\section*{Ion-insertion control of interface anisotropy: charge number and thermal slope limit from four readings}

\subsection*{Model and conventions}

Model gate stack: lithium reservoir, solid electrolyte, Co film with insertion sites at its interface.

\begin{itemize}
\item $V$ is the voltage of the reservoir relative to the Co film. Raising $V$ drives cations towards the Co.
\item $K_i$ is the areal interface anisotropy; positive $K_i$ favours perpendicular magnetization.
\item The ions carry charge $ze$, with $e>0$ and integer $z\ge 1$. The value of $z$ is left to the data.
\item The sites are equivalent and independent, and each holds at most one ion. Ions at the sites are in equilibrium with the reservoir at temperature $T$.
\item The free energy $F_s$ of an ion on a site, relative to the Co potential, depends neither on $V$ nor on the filling.
\item Each occupied site adds the same amount to $K_i$. The empty value $K_e$ and the full value $K_e+\Delta K$ do not depend on $V$.
\end{itemize}

The reservoir has fixed composition, so its ionic electrochemical potential relative to Co is $\mu_0+zeV$. A site has the grand partition function
\begin{equation}
\Xi = 1+\exp(y),\qquad y=\frac{ze(V-V_h)}{kT},\qquad V_h=\frac{F_s-\mu_0}{ze}.
\end{equation}
The mean filling and the anisotropy follow:
\begin{equation}
\theta=\frac{1}{1+\exp(-y)}=\frac{1+\tanh(y/2)}{2},\qquad K_i=K_e+\Delta K\,\theta .
\end{equation}
Since $d\theta/dy=\theta(1-\theta)$,
\begin{equation}
\frac{dK_i}{dV}=\frac{ze\,\Delta K}{kT}\,\theta(1-\theta),\qquad
\theta(1-\theta)=\frac14-\left(\theta-\frac12\right)^2 .
\end{equation}
The magnitude is therefore largest at half filling, $V=V_h$:
\begin{equation}
S\equiv\left|\frac{dK_i}{dV}\right|_{\max}=\frac{ze|\Delta K|}{4kT}.
\end{equation}

\subsection*{Problem}

The following equilibrium readings at 300 K are made for the exercise.

\begin{center}
\begin{tabular}{ccc}
$j$ & $V_j$ (mV) & $K_j$ (mJ/m$^2$)\\ \hline
0 & 30 & 1.183\\
1 & 80 & 1.104\\
2 & 130 & 0.927\\
3 & 180 & 0.825
\end{tabular}
\end{center}

Each $K_j$ has an independent standard error $\sigma=$ 0.002 mJ/m$^2$, rounding included. Voltages and temperature are taken as exact. Find $z$, $K_e$, $\Delta K$, $V_h$ and $S$, with standard errors.

\subsection*{Step 1: charge number without the other parameters}

Let $\delta$ be the voltage step, and define
\begin{equation}
x=\frac{ze\delta}{kT},\qquad c=\frac{V_h-V_0}{\delta},\qquad y_j=x(j-c),\qquad h_j=\cosh(y_j/2).
\end{equation}
The identity $\tanh a-\tanh b=\sinh(a-b)/(\cosh a\cosh b)$ gives, for any two readings,
\begin{equation}
K_m-K_n=\frac{\Delta K}{2}\,\frac{\sinh[(m-n)x/2]}{h_m h_n}.
\end{equation}
Write $D_j=K_j-K_{j-1}$. In the following ratio $\Delta K$ and all four $h_j$ cancel:
\begin{equation}
X\equiv\frac{D_2\,(K_3-K_0)}{D_1D_3}=\frac{\sinh(3x/2)}{\sinh(x/2)}=1+2\cosh x .
\end{equation}
Hence
\begin{equation}
x=\operatorname{arcosh}\frac{X-1}{2},\qquad z=\frac{kT}{e\delta}\,x .
\end{equation}
The positive root belongs to cations. The replacement $(x,\Delta K,K_e)\to(-x,-\Delta K,K_e+\Delta K)$ leaves every $K_j$ unchanged, so the readings alone do not fix the sign of the charge. They do fix $|x\,\Delta K|$, and with it $S$.

Numbers: $X=$ 7.86, $x=$ 1.90, $z=$ 0.985.

\subsection*{Step 2: the other parameters}

Let $\tau=\tanh(x/2)$ and $t=\tanh(y_1/2)$. The addition theorem for $\tanh$ gives
\begin{equation}
D_1=\frac{\Delta K}{2}\,\frac{\tau(1-t^2)}{1-t\tau},\qquad
D_2=\frac{\Delta K}{2}\,\frac{\tau(1-t^2)}{1+t\tau}.
\end{equation}
The sum and difference of the reciprocals yield
\begin{equation}
t=\frac{D_1-D_2}{\tau(D_1+D_2)},\qquad
\Delta K=\frac{4D_1D_2}{(D_1+D_2)\,\tau(1-t^2)} .
\end{equation}
Then
\begin{equation}
K_e=K_1-\frac{\Delta K}{2}(1+t),\qquad
c=1-\frac{2}{x}\operatorname{artanh}t,\qquad V_h=V_0+c\,\delta .
\end{equation}
Numbers: $\Delta K=$ −0.402 mJ/m$^2$, $K_e=$ 1.201 mJ/m$^2$, $V_h=$ 110.0 mV. Insertion lowers the anisotropy.

\subsection*{Step 3: how the errors carry through}

Errors are treated to first order. Collect the parameters in $p=(K_e,\Delta K,c,x)$ and differentiate $K_j=K_e+\Delta K\,\theta_j$. With $g_j=\theta_j(1-\theta_j)$, row $j$ of the Jacobian $\mathsf J=\partial K/\partial p$ is
\begin{equation}
\bigl(1,\ \ \theta_j,\ \ -\Delta K\,x\,g_j,\ \ \Delta K\,(j-c)\,g_j\bigr).
\end{equation}
Four readings determine four parameters, so $\mathsf J$ is square. Errors $dK$ in the readings give $dp=\mathsf J^{-1}dK$. For independent errors of equal variance the covariance matrix is
\begin{equation}
\mathsf C=\sigma^2\,\mathsf J^{-1}(\mathsf J^{-1})^{\mathsf T}=\sigma^2(\mathsf J^{\mathsf T}\mathsf J)^{-1}.
\end{equation}
Standard errors are the square roots of its diagonal; those of $z$ and $V_h$ follow from the factors $kT/(e\delta)$ and $\delta$. The result for the charge number is $z=$ 0.98 $\pm$ 0.03.

The slope is $S=|\Delta K|x/(4\delta)$, so $dS/S=d\Delta K/\Delta K+dx/x$ and
\begin{equation}
\frac{\sigma_S^2}{S^2}=\frac{C_{\Delta\Delta}}{\Delta K^2}+\frac{C_{xx}}{x^2}+\frac{2C_{\Delta x}}{x\,\Delta K},
\end{equation}
where the index $\Delta$ stands for $\Delta K$. The last term is negative here: a larger $x$ goes with a smaller $|\Delta K|$. The relative error of $S$ is 2.0 percent. Dropping the covariance would give 3.8 percent.

\subsection*{Step 4: using that $z$ is an integer}

Compare on the scale of $X$. From $dX=2\sinh x\,dx$, the data give $X=$ 7.86 $\pm$ 0.42. The model predicts
\begin{equation}
X_z=1+2\cosh\frac{ze\delta}{kT},
\end{equation}
which is 8.06 for $z=1$ and 48.9 for $z=2$. The first lies within one standard error of the data, the second more than ten away. $X_z$ grows with $z$, so larger integers lie farther still. The data select $z=1$.

Now fix $x$ at $x_1=e\delta/(kT)=$ 1.93. Let $\hat p$ be the solution of steps 1 and 2. It reproduces all readings, so near it the weighted sum of squared residuals is
\begin{equation}
\chi^2=(p-\hat p)^{\mathsf T}\,\mathsf C^{-1}(p-\hat p).
\end{equation}
Minimize $\chi^2$ under the constraint $p_x=x_1$. A Lagrange multiplier $\lambda$ gives $p-\hat p=\lambda\,\mathsf C\,n$, with $n$ the unit vector of the $x$ component. The constraint sets $\lambda=(x_1-\hat x)/C_{xx}$, hence
\begin{equation}
p'=\hat p+\frac{\mathsf C\,n}{C_{xx}}\,(x_1-\hat x),\qquad
\mathsf C'=\mathsf C-\frac{\mathsf C\,n\,n^{\mathsf T}\mathsf C}{C_{xx}} .
\end{equation}
The second relation follows because $p'$ is linear in $\hat p$. Each variance drops by $C_{\alpha x}^2/C_{xx}$, where $\alpha$ labels the parameter. At the minimum $\chi^2=(x_1-\hat x)^2/C_{xx}=$ 0.21, with one degree of freedom.

\subsection*{Result}

\begin{center}
\begin{tabular}{lcc}
 & $z$ free & $z=1$\\ \hline
$z$ & 0.98 $\pm$ 0.03 & 1 (fixed)\\
$K_e$ (mJ/m$^2$) & 1.2012 $\pm$ 0.0036 & 1.2000 $\pm$ 0.0023\\
$\Delta K$ (mJ/m$^2$) & -0.4024 $\pm$ 0.0066 & -0.3997 $\pm$ 0.0029\\
$V_h$ (mV) & 110.0 $\pm$ 0.9 & 110.0 $\pm$ 0.9\\
$S$ (mJ\,m$^{-2}$\,V$^{-1}$) & 3.83 $\pm$ 0.08 & 3.87 $\pm$ 0.03
\end{tabular}
\end{center}

In the last column $S=e|\Delta K|/(4kT)$, and $\sigma_S=e\,\sigma_{\Delta K}/(4kT)$ because $z$ and $T$ are fixed.

$V$ is varied in the plot of $K_i$ at $T=$ 300 K, with $K_e$, $\Delta K$ and $V_h$ held at the values of the last column for both curves. The curve for $z=1$ follows the four readings. The one for $z=2$ is twice as steep at $V_h$ and misses the two middle readings most clearly.

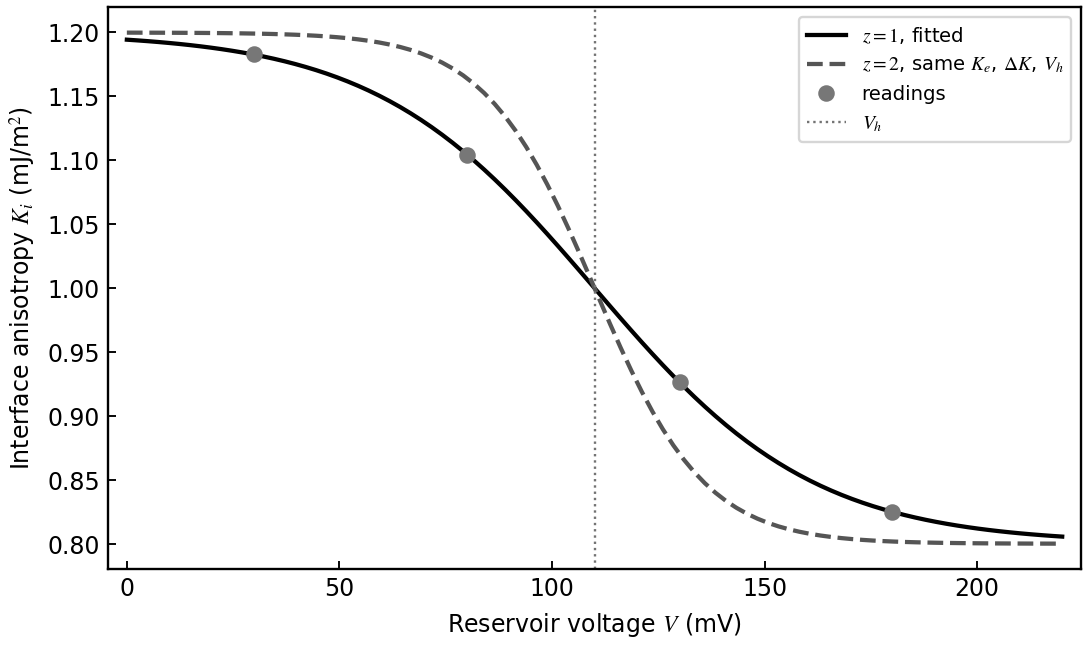

Check of the linear step: minimizing the full nonlinear $\chi^2$ at $z=1$ gives $\Delta K=$ -0.3997 mJ/m$^2$.

\subsection*{Consequence: a bound from two readings}

By the mean value theorem, a slope taken between two readings equals $dK_i/dV$ somewhere between them and cannot exceed $S$ in magnitude. For readings 1 and 2 this gives
\begin{equation}
\frac{|D_2|}{\delta}\le\frac{ze|\Delta K|}{4kT}
\quad\Longrightarrow\quad
|\Delta K|\ge\frac{4kT\,|D_2|}{ze\,\delta}.
\end{equation}
Numbers: the slope between the readings is 3.54 mJ\,m$^{-2}$\,V$^{-1}$, below the inferred $S$. With $z=1$ the two readings alone require $|\Delta K|\ge$ 0.366 mJ/m$^2$, taking their central values. A slope above $ze|\Delta K|/(4kT)$, with $z$ and $\Delta K$ known independently and the excess beyond the errors, would contradict at least one premise of the model.